\section{The dielectric cusp of a Kittel antiferroelectric and its response to changed conditions}

A two-sublattice antiferroelectric orders through a staggered polarisation, whereas a uniform field drives the total polarisation. We show that its susceptibility passes through a finite cusp at the transition. We then ask how the position, height and width of the cusp respond when one thing is changed at a time: a coefficient of the free energy, the pressure, the contact to an electrode, or the bias field.

\subsection{The model and its cusp}

Consider a model layered crystal with polar ions on two equivalent sublattices, $a$ and $b$, and let a film of it form the dielectric of a memory capacitor. The sublattices contribute uniform polarisations $P_a$ and $P_b$ along the film normal. In SI units, with $E$ the field inside the film, we take the free energy per unit volume to be
\begin{equation}
G=f\,(P_a^2+P_b^2)+g\,P_aP_b+h\,(P_a^4+P_b^4)-E\,(P_a+P_b),
\label{eq:kc-G}
\end{equation}
\begin{equation}
f=\frac{g}{2}+t,\qquad t=r\,(T-T_c).
\label{eq:kc-f}
\end{equation}
The coefficients $g$, $h$ and $r$ are positive and independent of temperature. Equilibrium is the absolute minimum of $G$, without fluctuations or domain walls. All results below rest on these premises.

Introduce the total polarisation $P=P_a+P_b$ and the staggered polarisation $Q=P_a-P_b$. The susceptibility is the isothermal derivative $\chi=\partial P/\partial E$, so that $\chi/\varepsilon_0$ is a pure number. In the new variables
\begin{equation}
G=\frac{g+t}{2}P^2+\frac{t}{2}Q^2+\frac{h}{8}\left(P^4+6P^2Q^2+Q^4\right)-EP,
\label{eq:kc-GPQ}
\end{equation}
and the stationarity conditions are
\begin{equation}
E=(g+t)P+\frac{h}{2}P\,(P^2+3Q^2),\qquad
Q\left[t+\frac{h}{2}\,(3P^2+Q^2)\right]=0.
\label{eq:kc-state}
\end{equation}
The second derivatives, which we call stiffnesses and denote by subscripts, are
\begin{equation}
G_{QQ}=t+\frac{3h}{2}(P^2+Q^2),\qquad G_{PP}=g+G_{QQ},\qquad G_{PQ}=3hPQ.
\label{eq:kc-stiff}
\end{equation}
A small change of field gives $G_{PP}\,dP+G_{PQ}\,dQ=dE$ and $G_{PQ}\,dP+G_{QQ}\,dQ=0$. Eliminating $dQ$ for $G_{QQ}>0$, we obtain
\begin{equation}
\chi^{-1}=g+G_{QQ}-\frac{G_{PQ}^2}{G_{QQ}}.
\label{eq:kc-chi}
\end{equation}
This equation is the basis of the reasoning that follows. The uniform mode is stiffer than the staggered mode by $g$, and a coupling between the two modes lowers $\chi^{-1}$.

At $E=0$, Eq.~\eqref{eq:kc-GPQ} is a function of $P^2+Q^2$ plus the terms $gP^2/2+hP^2Q^2/2$, which are non-negative and vanish at $P=0$. The minimum therefore has $P=0$, and hence $G_{PQ}=0$. Above $T_c$ it lies at $Q=0$, where $G_{QQ}=t$. Below $T_c$ it lies at $Q^2=-2t/h$, where $G_{QQ}=-2t$. Thus
\begin{equation}
\chi^{-1}=
\begin{cases}
g+r\,(T-T_c), & T\ge T_c,\\[2pt]
g+2r\,(T_c-T), & T\le T_c.
\end{cases}
\label{eq:kc-cusp}
\end{equation}
The staggered stiffness vanishes at $T_c$, but the uniform stiffness stops at $g$. The susceptibility is continuous and peaks at $\chi_{\max}=1/g$, where its slope jumps from $2r/g^2$ to $-r/g^2$. It falls to half its peak at $T_c+g/r$ and, provided $g/(2r)<T_c$, at $T_c-g/(2r)$. The full width at half maximum is then
\begin{equation}
W=\frac{3g}{2r}.
\label{eq:kc-width}
\end{equation}

For the numerical examples we assume $g=2.0 \times 10^{9}$~J\,m\,C$^{-2}$, $r=2.0 \times 10^{7}$~J\,m\,C$^{-2}$\,K$^{-1}$, $h=1.0 \times 10^{11}$~J\,m$^5$\,C$^{-4}$ and $T_c=300$~K. Every numerical result belongs to this model film. Its cusp has the height $\chi_{\max}/\varepsilon_0=56.5$ and the width $W=150$~K. We also follow $\chi$ at two fixed temperatures, $T_-=290$~K and $T_+=310$~K, which stay on opposite sides of the transition in all the examples.

\subsection{A larger quartic coefficient}

\paragraph{Reasoning.}
Raising $h$ reduces the staggered polarisation, since $Q^2\propto1/h$. It strengthens the term $hP^2Q^2$, through which the order stiffens the uniform mode, in the same proportion. The two effects should cancel in $\chi$.

\paragraph{Calculation.}
Write $P=P'/\sqrt h$, $Q=Q'/\sqrt h$ and $E=E'/\sqrt h$. Then $hG$ is a function of the primed variables that does not contain $h$, and $\partial P/\partial E=\partial P'/\partial E'$. The whole zero-field curve $\chi(T)$ is independent of $h$. Doubling $h$ lowers $|Q|$ at $T_-$ from $0.0632$ to $0.0447$~C\,m$^{-2}$ and leaves the cusp where it was. The zero-field susceptibility consequently does not determine the size of the sublattice polarisation.

\subsection{A larger temperature coefficient}

\paragraph{Reasoning.}
Temperature enters $G$ through the product $t=r(T-T_c)$. Raising $r$ at fixed $T_c$ and $g$ compresses the temperature axis about $T_c$. The peak should keep its height and become narrower, so that $\chi$ falls on both flanks.

\paragraph{Calculation.}
By Eq.~\eqref{eq:kc-width}, doubling $r$ reduces the width to $75$~K. Both slopes at the cusp double, and their ratio remains $-2$. Equation~\eqref{eq:kc-cusp} gives a fall in $\chi$ of $14.3$\% at $T_-$ and of $8.3$\% at $T_+$.

\subsection{A stronger coupling between the sublattices}

\paragraph{Reasoning.}
Let $g$ increase by $\delta g$ while the single-sublattice coefficient $f(T)$ stays fixed. The term $gP_aP_b$ rewards antiparallel polarisations and penalises parallel ones. Antipolar order should therefore set in at a higher temperature, and the peak should be lower. In the disordered phase the staggered stiffness $f-g/2$ drops by $\delta g/2$. Heating restores it at the rate $r$, so the expected shift is $\delta g/(2r)$.

\paragraph{Calculation.}
It is useful to allow temperature-independent changes of both $f$ and $g$. Since $t=f-g/2$, Eq.~\eqref{eq:kc-cusp} reads $\chi^{-1}=f+g/2$ above the transition and $\chi^{-1}=2(g-f)$ below it. The transition lies where $f+\delta f=(g+\delta g)/2$. For $g+\delta g>0$ it follows that
\begin{equation}
\Delta T_c=\frac{\delta g/2-\delta f}{r},\qquad
\chi_{\max}=\frac{1}{g+\delta g}.
\label{eq:kc-shift}
\end{equation}
At a fixed temperature lying above both the old and the new transition, or below both,
\begin{equation}
\Delta(\chi^{-1})=
\begin{cases}
\delta f+\delta g/2, & \text{above},\\[2pt]
2\,\delta g-2\,\delta f, & \text{below}.
\end{cases}
\label{eq:kc-flank}
\end{equation}
No expansion in $\delta f$ or $\delta g$ has been made.

For $\delta f=0$ the inverse susceptibility rises four times as much below the transition as above it. The additional rise of $3\,\delta g/2$ comes from the growth of $Q^2$ by $\delta g/h$. An increase of $g$ by $10$\% raises the transition by $5.0$~K and lowers the peak by $9.1$\%. The susceptibility falls by $14.3$\% at $T_-$ and by $4.3$\% at $T_+$.

\subsection{Hydrostatic pressure}

\paragraph{Reasoning.}
Assume that polarising the sublattices produces a volume strain $q\,(P_a^2+P_b^2)$ with $q>0$, and that the strain has no term in $P_aP_b$. Pressure then opposes ordering and should lower the transition temperature. It acts on each sublattice separately, so it stiffens the parallel and antiparallel patterns equally and leaves their difference $g$ unchanged. The cusp should move to lower temperature without a change of shape. At fixed temperature, $\chi$ should then rise on the cold flank, which the peak approaches, and fall on the warm flank.

\paragraph{Calculation.}
A pressure $p$ adds $qp\,(P_a^2+P_b^2)$ to $G$, so that $\delta f=qp$ and $\delta g=0$. Equations~\eqref{eq:kc-shift} and \eqref{eq:kc-flank} give
\begin{equation}
\Delta T_c=-\frac{qp}{r},\qquad \chi_{\max}=\frac1g,
\label{eq:kc-pressure}
\end{equation}
with $\Delta(\chi^{-1})=qp$ above the transition and $-2qp$ below it. For an assumed $q=0.2$~m$^4$\,C$^{-2}$, a pressure of $0.4$~GPa lowers the transition by $4.0$~K. The susceptibility rises by $7.1$\% at $T_-$ and falls by $3.5$\% at $T_+$.

\subsection{An interfacial layer at one electrode}

\paragraph{Reasoning.}
Insert a linear dielectric layer between the film and one electrode. The electrode charge is now separated from the polarisation charge of the film, and a total polarisation $P$ creates a field that opposes it. A staggered polarisation carries no net surface charge and creates no such field. The peak should be lowered, while the transition temperature stays fixed.

\paragraph{Calculation.}
Let the film have thickness $d$ and a constant background permittivity $\varepsilon_b$, so that its displacement is $D=\varepsilon_0\varepsilon_bE+P$. Let the layer have thickness $d_i$, relative permittivity $\varepsilon_i$ and field $E_i$, with no free charge at the interface. Continuity of the displacement, $D=\varepsilon_0\varepsilon_iE_i$, and the applied voltage, $V=Ed+E_id_i$, give
\begin{equation}
E=E_a-\lambda P,\qquad E_a=\frac{V}{d^*},\qquad
d^*=d+\frac{\varepsilon_b}{\varepsilon_i}d_i,\qquad
\lambda=\frac{d_i}{\varepsilon_0\varepsilon_i d^*}.
\label{eq:kc-layer}
\end{equation}
Substitution in Eq.~\eqref{eq:kc-state} returns the same equations with $E$ replaced by $E_a$ and $g$ by $g+\lambda$, at unchanged $t$. This is the case $\delta g=\lambda$, $\delta f=\lambda/2$, for which Eq.~\eqref{eq:kc-shift} gives $\Delta T_c=0$. At zero voltage the response $\partial P/\partial E_a$ equals $1/(\chi^{-1}+\lambda)$, with $\chi$ from Eq.~\eqref{eq:kc-cusp}. The capacitance per unit area is
\begin{equation}
c=\frac{\partial D}{\partial V}=\frac{\varepsilon_0\varepsilon_b}{d^*}+\frac{d}{d^{*2}}\,\frac{1}{\chi^{-1}+\lambda}.
\label{eq:kc-cap}
\end{equation}
Take $d=20$~nm and $d_i=1$~nm, and assume $\varepsilon_b=5$ and $\varepsilon_i=10$. Then $\lambda/g=0.275$. The peak of $\partial P/\partial E_a$ falls by $21.6$\%, and the peak capacitance by $23.5$\%.

\subsection{A bias field}

\paragraph{Reasoning.}
Return to the film without the interfacial layer and apply a steady field. Reversing $E$ reverses $P$ and changes nothing else, so the transition temperature and $\chi$ are even in $E$. Near $T_c$ a weak field induces $P\approx E/g$, which adds $3hP^2/2$ to the staggered stiffness. The transition should move down by about $3hE^2/(2rg^2)$.

On the disordered side of the shifted transition, $G_{PQ}=0$ and $G_{QQ}\to0$, so $\chi$ should still reach $1/g$. On the ordered side, $P$ and $Q$ are both nonzero, and the order can yield as the field grows. The last term of Eq.~\eqref{eq:kc-chi} then lowers $\chi^{-1}$. The bias should therefore raise the peak, although it weakens the order.

\paragraph{Calculation.}
At given $P$, the minimum of $G$ lies at $Q^2=-2t/h-3P^2$ if this is positive, and at $Q=0$ otherwise. Equation~\eqref{eq:kc-state} gives on the two branches
\begin{align}
Q=0:&\quad E=(g+t)P+\tfrac12hP^3, & \chi^{-1}&=g+t+\tfrac32hP^2,
\label{eq:kc-dis}\\
Q\ne0:&\quad E=(g-2t)P-4hP^3, & \chi^{-1}&=g-2t-12hP^2.
\label{eq:kc-ord}
\end{align}
At fixed temperature a bias thus lowers $\chi$ above $T_c$ and raises it within the ordered phase.

On the ordered branch $P^2<-2t/(3h)$, so $\chi^{-1}>g+6t$. On the disordered branch $\chi^{-1}\ge g$. We restrict the discussion to $t>-g/6$. There $E$ increases monotonically with $P$ through both branches, and the transition is continuous. The branches meet at $P=P_c$, where $t=-3hP_c^2/2$, so that
\begin{equation}
E=gP_c-hP_c^3,\qquad \Delta T_c=-\frac{3hP_c^2}{2r}.
\label{eq:kc-line}
\end{equation}
The restriction on $t$ means $P_c^2<g/(9h)$, or
\begin{equation}
|E|<E_t=\frac{8}{27}\sqrt{\frac{g^3}{h}}.
\label{eq:kc-Et}
\end{equation}
Inserting $t=-3hP_c^2/2$ into Eqs.~\eqref{eq:kc-dis} and \eqref{eq:kc-ord} gives the limits of $\chi$ on the two sides of the transition:
\begin{equation}
\chi_{\mathrm{dis}}=\frac1g,\qquad
\chi_{\mathrm{ord}}=\frac{1}{g-9hP_c^2}.
\label{eq:kc-step}
\end{equation}
At fixed $E$, Eq.~\eqref{eq:kc-ord} yields $\partial P/\partial t=2P\chi$, and hence $\partial\chi^{-1}/\partial t=-2-48hP^2\chi<0$. The susceptibility therefore rises on heating until it reaches $\chi_{\mathrm{ord}}$, which is its peak, and then steps down to $1/g$. To lowest order in $E$ the relative rise of the peak is $9hE^2/g^3$. As $|E|\to E_t$, the peak diverges and the transition approaches $T_c-g/(6r)$.

For the model film $E_t=838$~kV/cm, and the limiting temperature is $283.3$~K. At $E=400$~kV/cm the lowest-order formulas predict a transition lower by $3.00$~K and a peak higher by $18.0$\%. Solving Eq.~\eqref{eq:kc-line} for $P_c$ gives $3.13$~K and $23.1$\%.

\subsection{Telling the changes apart}

The table lists the shift of the transition and the values of $\chi/\varepsilon_0$ for each example. For the interfacial layer the response listed is $\varepsilon_0^{-1}\,\partial P/\partial E_a$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $\Delta T_c$ (K) & Peak & At $T_-$ & At $T_+$\\
\hline
None, or $h$ doubled & $0$ & $56.5$ & $47.1$ & $51.3$\\
$r$ doubled & $0$ & $56.5$ & $40.3$ & $47.1$\\
$g$ raised at fixed $f$ & $+5.0$ & $51.3$ & $40.3$ & $49.1$\\
Pressure & $-4.0$ & $56.5$ & $50.4$ & $49.5$\\
Interfacial layer & $0$ & $44.3$ & $38.3$ & $41.1$\\
Bias field & $-3.1$ & $69.5$ & $55.6$ & $50.2$\\
\hline
\end{tabular}
\end{center}

A stronger sublattice coupling and an interfacial layer both lower the peak, but the first raises the transition temperature and the second leaves it fixed. Pressure and bias both lower the transition temperature, but pressure preserves the cusp, whereas bias turns it into a step with a higher peak. The zero-field cusp fixes $g$ through its height and $r$ through its slopes. The weak-field shift $\Delta T_c=-3hE^2/(2rg^2)$ then fixes the remaining coefficient $h$.

How does each change show itself in a temperature sweep? The figure plots $\chi/\varepsilon_0$ of the model film, unchanged and with one change at a time: $r$ doubled, $g$ raised by 10\% at fixed $f$, a pressure of 0.4 GPa, the 1 nm interfacial layer (for which $\varepsilon_0^{-1}\,\partial P/\partial E_a$ is shown), and a bias of 400 kV/cm. The cusp narrows with $r$, drops and moves up in temperature with $g$, moves rigidly down in temperature under pressure, and drops in place with the layer; only the bias raises the peak, to 69.5, from which the curve steps down to the zero-field peak value of 56.5.

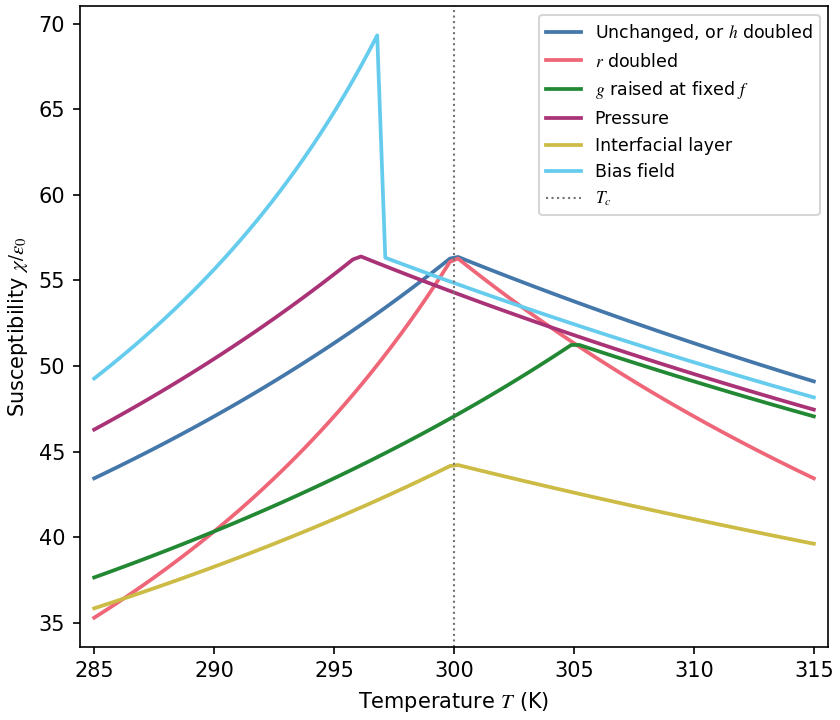

